STEADY DAMAGE PROFILE UNDER REPEATED LOW-ENERGY ETCH CYCLES

Result. Each ion step leaves new disorder G exp(−z/L) below the surface, and each cycle removes a depth h. The disorder found just after an ion step converges to

Dₛ(z) = S exp(−z/L), S = G / (1 − exp(−h/L)).

As h/L → 0 at fixed G, the ratio of S to G L/h tends to 1.

1. PREMISES AND CONVENTIONS

Cycle. A cycle has two steps. A gas step modifies the surface. An ion step then removes the modified layer, of thickness h > 0, and disorders the crystal beneath.

Depth. z ≥ 0 is measured inward from the current surface. The origin moves with the surface: an atom at depth z + h before a removal lies at depth z after it.

Disorder. D(z) is the fraction of lattice atoms at depth z that are displaced from their sites, averaged over the surface plane. It is a pure number between 0 and 1.

Index. Dₙ(z) is the disorder just after the ion step of cycle n. D₀(z) is the disorder before the first cycle.

The derivation uses these premises:

(a) The surface stays flat, and the crystal is thick enough to be treated as a half-space.
(b) h, G and L are the same in every cycle, with G > 0 and L > 0.
(c) The ion step adds G exp(−z/L), with z measured from the surface that exists at the end of that step.
(d) Increments add. New disorder does not depend on the disorder already present.
(e) Disorder neither heals nor migrates between ion steps, and the gas step adds none.
(f) D₀(z) is bounded and tends to 0 as z → ∞.

Premise (c) fixes the meaning of G. Section 6 converts G when disorder is referred to the surface during the step. Section 7 replaces premise (d) by a law that saturates.

Abbreviations: x = h/L and q = exp(−x). Since x > 0, 0 < q < 1.

2. RECURRENCE

Take an atom at depth z after cycle n + 1. Before the removal in that cycle it lay at z + h. By (e), the disorder it brings along is Dₙ(z + h). By (c) and (d), the ion step adds G exp(−z/L). Hence

Dₙ₊₁(z) = Dₙ(z + h) + G exp(−z/L). (1)

The shift is +h because removal brings deeper material closer to the surface.

3. SOLUTION AFTER n CYCLES

Apply (1) twice, starting from D₀:

D₁(z) = D₀(z + h) + G exp(−z/L)

D₂(z) = D₁(z + h) + G exp(−z/L)
= D₀(z + 2h) + G exp(−(z + h)/L) + G exp(−z/L)
= D₀(z + 2h) + G (1 + q) exp(−z/L).

This suggests

Dₙ(z) = D₀(z + nh) + G exp(−z/L) (1 + q + … + qⁿ⁻¹). (2)

Proof by induction. The case n = 1 is written above. Assume (2) for some n and replace z by z + h. The first term becomes D₀(z + (n + 1)h). The exponential gains a factor q, so the bracket becomes q + q² + … + qⁿ. Equation (1) then adds G exp(−z/L), which supplies the missing term 1. This is (2) for n + 1.

Now sum the bracket. Let B = 1 + q + … + qⁿ⁻¹. Then

B − qB = 1 − qⁿ, so B = (1 − qⁿ)/(1 − q).

The division is allowed because q < 1. Therefore

Dₙ(z) = D₀(z + nh) + G [(1 − qⁿ)/(1 − q)] exp(−z/L). (3)

Reading of (2): the term with qᵏ is the disorder made k cycles ago. It was made at depth z + kh, where the increment was smaller by the factor exp(−kh/L).

4. STEADY PROFILE

Limit. As n → ∞, z + nh → ∞, so D₀(z + nh) → 0 by (f). Also qⁿ → 0. Hence

Dₙ(z) → Dₛ(z) = S exp(−z/L), S = G/(1 − q) = G/(1 − exp(−h/L)). (4)

Fixed point. Insert (4) in the right side of (1):

S q exp(−z/L) + G exp(−z/L) = [Gq/(1 − q) + G] exp(−z/L) = [G/(1 − q)] exp(−z/L).

The profile reproduces itself.

Uniqueness. Suppose two profiles satisfy Dₙ₊₁ = Dₙ in (1) and both vanish as z → ∞. Their difference Δ obeys Δ(z) = Δ(z + h), because the source term cancels. Repeating the shift m times gives Δ(z) = Δ(z + mh). The right side tends to 0 as m → ∞, so Δ(z) = 0. The steady profile therefore does not depend on D₀.

Balance. Integrate the disorder over depth. One ion step adds below its final surface

∫₀^∞ G exp(−z/L) dz = G L.

The next removal takes away the top layer of the steady profile, which contains

∫₀^h S exp(−z/L) dz = S L (1 − q) = G L. (5)

Gain and loss agree.

Stored disorder. The whole steady profile holds

Q = ∫₀^∞ S exp(−z/L) dz = S L = G L/(1 − q).

Dependence on h. At fixed G and L,

dS/dh = −G q / [L (1 − q)²] < 0.

A larger removal per cycle lowers the steady disorder. As h → ∞, q → 0 and S → G: each ion step then meets material without earlier disorder.

Approach to the steady state. Let D₀ = 0. Equations (3) and (4) give

Dₙ(z)/Dₛ(z) = 1 − qⁿ. (6)

The relative shortfall is qⁿ at every depth. It is at most ε, with 0 < ε < 1, when

n ≥ (L/h) ln(1/ε). (7)

In terms of removed depth this reads nh ≥ L ln(1/ε). The required depth is set by L and ε, up to rounding to whole cycles.

5. SMALL REMOVAL PER CYCLE

The quantity to examine is S/G = 1/(1 − exp(−x)) for small x.

Bounds. For every real y ≠ 0, exp(y) > 1 + y.

Put y = −x. Then 1 − exp(−x) < x, and so S/G > 1/x.

Put y = x. Then exp(x) − 1 > x, and so 1/(exp(x) − 1) < 1/x. Multiplying numerator and denominator by exp(x) gives

1/(1 − exp(−x)) = exp(x)/(exp(x) − 1) = 1 + 1/(exp(x) − 1) < 1 + 1/x.

Together,

G L/h < S < G L/h + G. (8)

Divide by G L/h:

1 < S/(G L/h) < 1 + h/L. (9)

Both bounds tend to 1 as h/L → 0. This proves

Dₛ(z) ≈ (G L/h) exp(−z/L) for h ≪ L. (10)

The sign ≈ means that the ratio of the two sides tends to 1. Equation (10) lies below (4), with a relative difference smaller than h/L.

Next term. Expand 1 − exp(−x) = x − x²/2 + O(x³). Then

1/(1 − exp(−x)) = (1/x) [1 − x/2 + O(x²)]⁻¹ = 1/x + 1/2 + O(x).

So S = G L/h + G/2 + O(G h/L). The difference between S and G L/h tends to G/2 at fixed G.

Fixed disorder per removed depth. At fixed G, S grows without bound as h → 0, which conflicts with D ≤ 1. A limit with bounded disorder follows if G shrinks in proportion to h. Put G = γh with constant γ. Then S = γh/(1 − q) → γL. In this limit, the steady surface disorder is the disorder added per unit removed depth, multiplied by the damage length.

6. REMOVAL AND DAMAGE IN THE SAME ION STEP

Premise (c) refers the increment to the final surface of the step. Now refer the damage to the surface present at the moment it is made.

Let A be the total amplitude produced in one ion step, referred to the instantaneous surface. Let w(s) ds be the fraction of it produced while a depth between s and s + ds still has to be removed, with 0 ≤ s ≤ h and ∫₀^h w(s) ds = 1. An atom that ends at depth z lies at depth z + s at that moment. Its increment over the whole step is

A ∫₀^h w(s) exp(−(z + s)/L) ds = G exp(−z/L),
G = A ∫₀^h w(s) exp(−s/L) ds. (11)

The increment keeps its exponential form, so (1) to (4) hold with this G. Three cases follow.

Case 1: removal first, damage afterwards. All damage is made at s = 0. Then G = A and
S = A/(1 − q).

Case 2: damage first, removal afterwards. All damage is made at s = h. Then G = Aq and
S = Aq/(1 − q) = A/(exp(h/L) − 1).

Case 3: damage and removal both proceed at constant rates through the step. Then w = 1/h and
G = (A/h) ∫₀^h exp(−s/L) ds = A (L/h)(1 − q),
S = A L/h. (12)

In case 3 the factor 1 − q cancels, and the form A L/h holds for every h > 0, without the condition h ≪ L.

Range. Since q ≤ exp(−s/L) ≤ 1 for 0 ≤ s ≤ h, (11) gives Aq ≤ G ≤ A. Every timing w therefore yields an S between cases 2 and 1. These two differ by

A/(1 − q) − Aq/(1 − q) = A.

The order of events inside the ion step changes the steady surface disorder by at most A.

7. WHAT ADDITIVITY LEAVES OUT

Premise (d) counts an atom again if it is displaced twice. Replace it by this law: in each ion step an atom not yet displaced is displaced with probability G exp(−z/L), where G ≤ 1, independently of earlier steps. A displaced atom stays displaced. Let D₀ = 0.

An atom now at depth z was at z + kh in the ion step k cycles ago. Its probability of displacement in that step was

aₖ = G qᵏ exp(−z/L).

It has escaped every step with probability Π(1 − aₖ). After many cycles the disorder is

D′(z) = 1 − Π(1 − aₖ), k = 0, 1, 2, … (13)

The sum of all aₖ is Dₛ(z) from (4). Two inequalities bound the product.

First, for numbers between 0 and 1, Π(1 − aₖ) ≥ 1 − Σaₖ. For one factor this is an equality. Suppose that it holds for m factors, with product P and sum Σ. Multiplying by 1 − a gives
P(1 − a) = P − aP ≥ P − a ≥ 1 − Σ − a,
because P ≤ 1. The infinite product follows as a limit.

Second, 1 − aₖ ≤ exp(−aₖ), so Π(1 − aₖ) ≤ exp(−Σaₖ).

Hence

1 − exp(−Dₛ(z)) ≤ D′(z) ≤ Dₛ(z). (14)

The additive result is an upper bound for the saturating law. Since 1 − exp(−y) ≥ y − y²/2 for y ≥ 0, the excess Dₛ − D′ is at most Dₛ²/2. Relative to Dₛ it is at most Dₛ/2.

8. DEPTH OF THE DISORDERED LAYER

Choose a threshold D_t with 0 < D_t < S. The steady disorder exceeds D_t down to the depth z_t given by S exp(−z_t/L) = D_t:

z_t = L ln(S/D_t). (15)

A final removal of depth z_t that adds no disorder leaves D_t at the new surface.

If D_t < G, a single ion step on a crystal without disorder exceeds the threshold down to L ln(G/D_t). Repeated cycles deepen this layer by

L ln(S/G) = L ln[1/(1 − q)]. (16)

The added depth is independent of both G and D_t.

9. NUMERICAL ILLUSTRATION

Silicon is etched in cycles of Cl₂ exposure and bombardment with Ar ions of 50 eV. The process is represented by a model with three assumed parameters:

disorder added at the surface per ion step, G = 0.02
damage length, L = 1.5 nm
removal per cycle, h = 0.5 nm

The ion energy is not used in the calculation. The numbers below are results of this model. The crystal starts with D₀ = 0.

Steady surface disorder.
h/L = 0.333
q = exp(−h/L) = 0.717
S = G/(1 − q) = 0.0706

The repeated cycles raise the surface disorder to 3.53 times that of a single ion step.

Small-step form.
G L/h = 0.0600
S/(G L/h) = 1.18

The ratio lies between 1 and 1 + h/L = 1.33, as (9) requires.

How does the steady surface disorder depend on the removal per cycle, and where does the small-step form fail? The figure plots S and G L/h against h, with G = 0.02 and L = 1.5 nm held fixed. The two curves merge for h ≪ L and separate as h approaches L; beyond it S levels off at G, the disorder from a single ion step, while G L/h keeps falling.

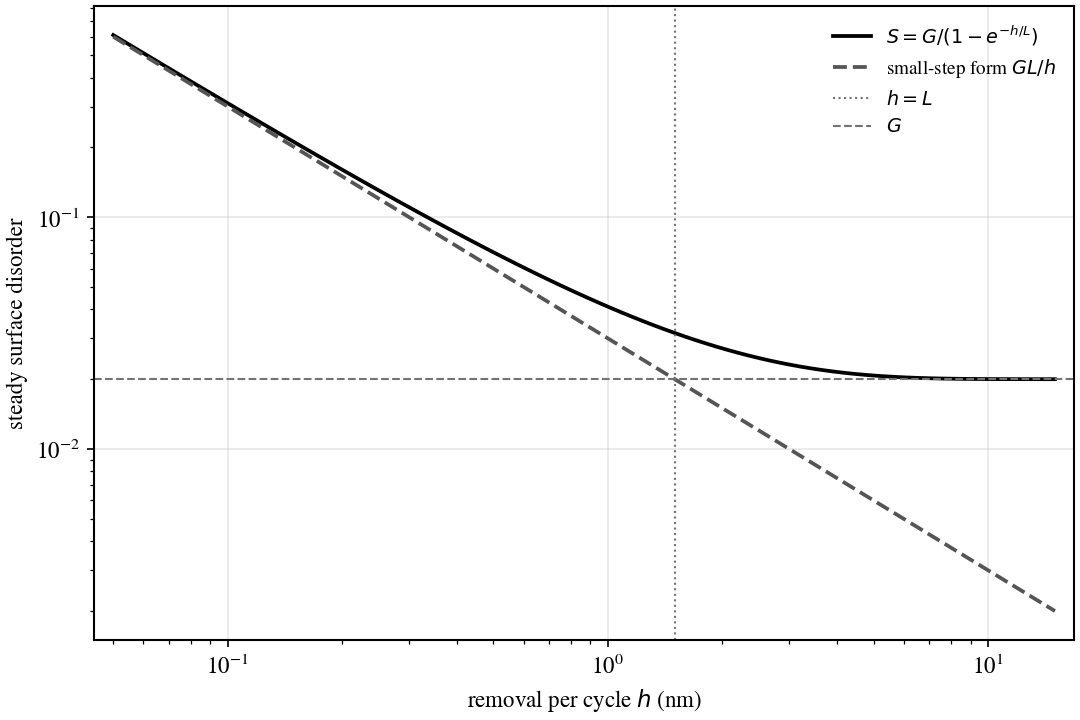

Steady profile from (4), beside the small-step form (10):

z = 0: 0.0706 and 0.0600
z = L: 0.0260 and 0.0221
z = 2L: 0.00955 and 0.00812
z = 3L: 0.00351 and 0.00299

Approach. For a relative shortfall of at most ε = 0.01, (7) requires n = 14 cycles, which remove 7 nm.

Balance. Each ion step adds G L = 0.0300 nm of depth-integrated disorder, and in the steady state, by (5), each removal takes away the same amount. The steady profile stores S L = 0.106 nm.

Timing. If the assumed value 0.02 is read as A instead of G, the steady surface disorder is
0.0706 for removal before damage,
0.0600 for both at constant rates,
0.0506 for damage before removal.

Saturation. The law (13) gives a surface disorder of 0.0685. The additive value S exceeds it by 3.0 percent.

Disordered layer. For a chosen threshold D_t = 0.005, (15) gives z_t = 3.97 nm. A single ion step on the initial crystal exceeds the same threshold down to 2.08 nm. The difference, 1.89 nm, is the deepening by accumulation in (16).